## Early oxygen segregation to an edge dislocation

A straight edge dislocation lies along the $z$ axis of a crystal held at temperature $T$. At $t=0$ dissolved oxygen has the uniform concentration $c_0$. The number of oxygen atoms collected per unit length of line up to time $t$ is called $N(t)$.

### Conventions and the drift law

Polar coordinates $(r,\theta)$ are centred on the dislocation, with $\theta$ measured from the $x$ axis, which is the trace of the slip plane. The interaction energy of one oxygen atom with the dislocation is

$$U(r,\theta)=\frac{A\sin\theta}{r},\qquad A>0 .$$

The constant $A$ has the dimension energy times length. The atom is attracted where $\sin\theta<0$. With an isotropic diffusion coefficient $D$ and the Einstein relation, the flux is

$$\mathbf J=-D\nabla c+c\,\mathbf v,\qquad \mathbf v=-\frac{D}{kT}\nabla U .$$

With $\beta=AD/(kT)$, the drift velocity has the components

$$v_r=\frac{\beta\sin\theta}{r^2},\qquad v_\theta=-\frac{\beta\cos\theta}{r^2},\qquad |\mathbf v|=\frac{\beta}{r^2}.$$

The function $\sin\theta/r$ is harmonic for $r>0$, so $\nabla\cdot\mathbf v=0$ there.

The coefficient of the gradient term follows from scaling. For an observation time $t_1$, take $\ell=(\beta t_1)^{1/3}$ as the unit of length and $t_1$ as the unit of time. The conservation law becomes

$$\frac{\partial c}{\partial\tau}+\hat{\mathbf v}\cdot\hat\nabla c=\varepsilon\,\hat\nabla^2c,\qquad
\varepsilon=\frac{Dt_1}{\ell^2}=(Dt_1)^{1/3}\left(\frac{kT}{A}\right)^{2/3},$$

where $\hat{\mathbf v}$ contains no parameter. The coefficient $\varepsilon$ tends to zero as $t_1\to0$. Early time means $\varepsilon\ll1$, and the drift model drops the right-hand side. Its result, derived twice below, is

$$\boxed{N(t)=3\left(\frac{\pi}{2}\right)^{1/3}c_0\left(\frac{ADt}{kT}\right)^{2/3}}$$

### First derivation: following atoms from their starting points

This route finds the region from which atoms reach the line within time $t$. Its area times $c_0$ is $N(t)$.

**Paths.** Along a trajectory,

$$\frac{1}{r}\frac{dr}{d\theta}=\frac{v_r}{v_\theta}=-\tan\theta ,$$

which integrates to $r=d\cos\theta$. For $-\pi/2<\theta<\pi/2$ this is a circle of diameter $d$ that passes through the dislocation and has its centre on the positive $x$ axis. Since $v_\theta<0$ in this half-plane, the atom moves towards $\theta=-\pi/2$, where it reaches the line.

**Travel time.** On the circle,

$$\frac{d\theta}{dt}=\frac{v_\theta}{r}=-\frac{\beta\cos\theta}{r^3}=-\frac{\beta}{d^3\cos^2\theta}.$$

An atom that starts at angle $\theta$ therefore arrives after the time

$$t_{\rm a}=\frac{d^3}{\beta}\,g(\theta),\qquad
g(\theta)=\int_{-\pi/2}^{\theta}\cos^2\varphi\,d\varphi
=\frac{\theta+\pi/2}{2}+\frac{\sin2\theta}{4}.$$

**Boundary of the collected region.** The starting point satisfies $d=r/\cos\theta$. The condition $t_{\rm a}\le t$ becomes

$$r\le r_{\rm m}(\theta)=\cos\theta\left[\frac{\beta t}{g(\theta)}\right]^{1/3}.$$

As $\theta\to-\pi/2$, put $\theta=-\pi/2+\delta$. Then $\cos\theta\simeq\delta$ and $g\simeq\delta^3/3$, so $r_{\rm m}\to(3\beta t)^{1/3}$. This is also the greatest reach in any direction: the inward speed never exceeds $\beta/r^2$, so an atom collected by time $t$ must have started with $r^3\le3\beta t$.

**Area.** Reflection $x\to-x$ leaves $U$ unchanged, so the two half-planes contribute equally. The total area is

$$S=2\int_{-\pi/2}^{\pi/2}\frac{r_{\rm m}^2}{2}\,d\theta
=(\beta t)^{2/3}\int_{-\pi/2}^{\pi/2}\frac{\cos^2\theta}{g(\theta)^{2/3}}\,d\theta .$$

Because $g'(\theta)=\cos^2\theta$, the integrand is the derivative of $3g^{1/3}$. With $g(-\pi/2)=0$ and $g(\pi/2)=\pi/2$,

$$S=3\left(\frac{\pi}{2}\right)^{1/3}(\beta t)^{2/3}.$$

Multiplication by $c_0$ gives the boxed result.

### Second derivation: the arrival rate from a stream function

This route stays at the dislocation and counts the flow that arrives there. It obtains the transit time from an area and a flow rate, without integrating the motion of an atom.

**Stream function.** Since $\nabla\cdot\mathbf v=0$, a function $\psi$ exists in each half-plane with

$$v_r=\frac{1}{r}\frac{\partial\psi}{\partial\theta},\qquad
v_\theta=-\frac{\partial\psi}{\partial r},\qquad
\psi=-\frac{\beta\cos\theta}{r}.$$

Streamlines are curves of constant $\psi$. In the right half-plane they are the circles $r=d\cos\theta$, on which $|\psi|=\beta/d$. The difference of $\psi$ between two streamlines is the area of flow passing between them per unit time.

**Transit time of a stream tube.** Consider the tube between circles of diameters $d$ and $d+\delta d$. To first order in $\delta d$, its area is

$$\delta S=\delta\!\left(\frac{\pi d^2}{4}\right)=\frac{\pi d}{2}\,\delta d ,$$

and it carries the flow $\delta q=\beta\,\delta d/d^2$. In a steady incompressible flow, the time to pass through the tube is its area divided by its flow:

$$t_{\rm tr}(d)=\frac{\delta S}{\delta q}=\frac{\pi d^3}{2\beta}.$$

**Concentration on arrival.** Without gradient diffusion, $c$ is constant along the motion. If $t<t_{\rm tr}(d)$, the flow arriving on circle $d$ was inside the crystal at $t=0$ and carries $c_0$. If $t>t_{\rm tr}(d)$, it left the dislocation after $t=0$. The line holds its collected atoms, so this flow carries none. The circle that is just emptied at time $t$ has the diameter

$$d_*(t)=\left(\frac{2\beta t}{\pi}\right)^{1/3}.$$

**Rate and number.** Circles with $d>d_*$ still deliver solute. Their flow in one half-plane is the difference between $|\psi|=\beta/d_*$ and $|\psi|=0$, the latter being the limit $d\to\infty$. Both half-planes together give

$$\frac{dN}{dt}=\frac{2c_0\beta}{d_*(t)}
=2c_0\left(\frac{\pi}{2}\right)^{1/3}\beta^{2/3}t^{-1/3}.$$

The singularity at $t=0$ is integrable. Integration from $N(0)=0$ supplies the factor $3/2$:

$$N(t)=3\left(\frac{\pi}{2}\right)^{1/3}c_0(\beta t)^{2/3}.$$

The emptied circles also show where the collected atoms came from. Their total area, $2\pi d_*^2/4$, equals $S/3$. One third of the collected atoms started on circles that are now empty, and two thirds started on circles that still deliver.

The boundary $r_{\rm m}(\theta)$ of the collected region is compared with the largest emptied circle, $r=d_*\cos\theta$, in the right half-plane. Both are drawn as $r^2$ in units of $(\beta t)^{2/3}$, so the curves are the same for all $A$, $D$, $T$ and $t$, and the area under each is proportional to the area of its region. The gap between them, which represents the atoms from circles that still deliver, is widest towards $\theta=-\pi/2$ and closes at $\theta=\pi/2$.

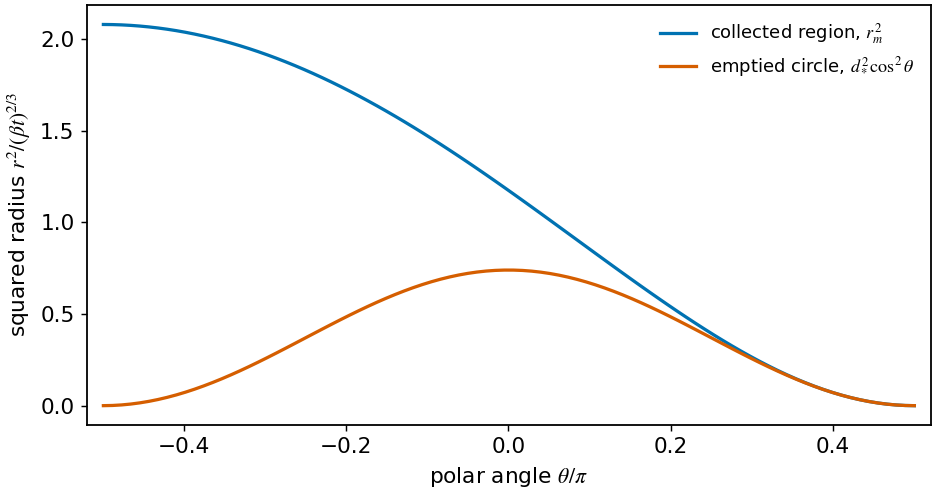

### What each route assumes

Both routes use these premises:

- The dislocation is straight and stationary, and $T$, $D$ and $A$ are constant.
- The potential $A\sin\theta/r$ and the continuum drift law hold down to the line, which acts as a point sink in the plane.
- Gradient diffusion is dropped, and oxygen atoms do not interact with one another.
- Collected atoms stay on the line, and their number does not change its potential or its capacity to collect.
- Other dislocations neither alter the drift nor compete for the same oxygen.

The routes use the velocity field differently:

| | First derivation | Second derivation |
|---|---|---|
| Quantity found | Area of starting points | Arrival rate at the line |
| Travel time | Integral along a trajectory | Tube area divided by tube flow |
| Use of $\nabla\cdot\mathbf v=0$ | Not needed | Needed for $\psi$, the transit time and constant $c$ along the motion |
| Use of uniform $c_0$ | Turns area into number | Fixes the concentration on arrival |

### Oxygen in a float-zone silicon model

Take $c_0=$ 10¹⁶ cm$^{-3}$ and $T=$ 1000 K. The model has an assumed interaction constant $A=$ 0.5 eV nm and an assumed diffusion coefficient $D=$ 2 × 10⁻¹⁴ cm$^2$/s. The observation time is 0.1 s.

| Quantity | Model value |
|---|---|
| $A/(kT)$ | 5.80 nm |
| Greatest reach $(3\beta t)^{1/3}$ | 1.52 nm |
| Diameter $d_*$ of the emptied circles | 0.904 nm |
| Collected area $S$ | 3.85 nm$^2$ |
| Collected number $N$ | 385 cm$^{-1}$ |
| Dropped coefficient $\varepsilon$ | 0.181 |

The value of $N$ is an average along the line and corresponds to one collected atom per 26.0 µm. With one core site per assumed 0.4 nm of line, the filled fraction is 1.54 × 10⁻⁵. For an assumed dislocation density $\rho=$ 10⁴ cm$^{-2}$, the length $\rho^{-1/2}$ is 100 µm, which exceeds twice the greatest reach.

The coefficient $\varepsilon$ would reach one at $t=(A/kT)^2/D=$ 16.8 s, which is later than the observation time. Within the drift model, an eightfold time gives a fourfold collected number, because $8^{2/3}=4$.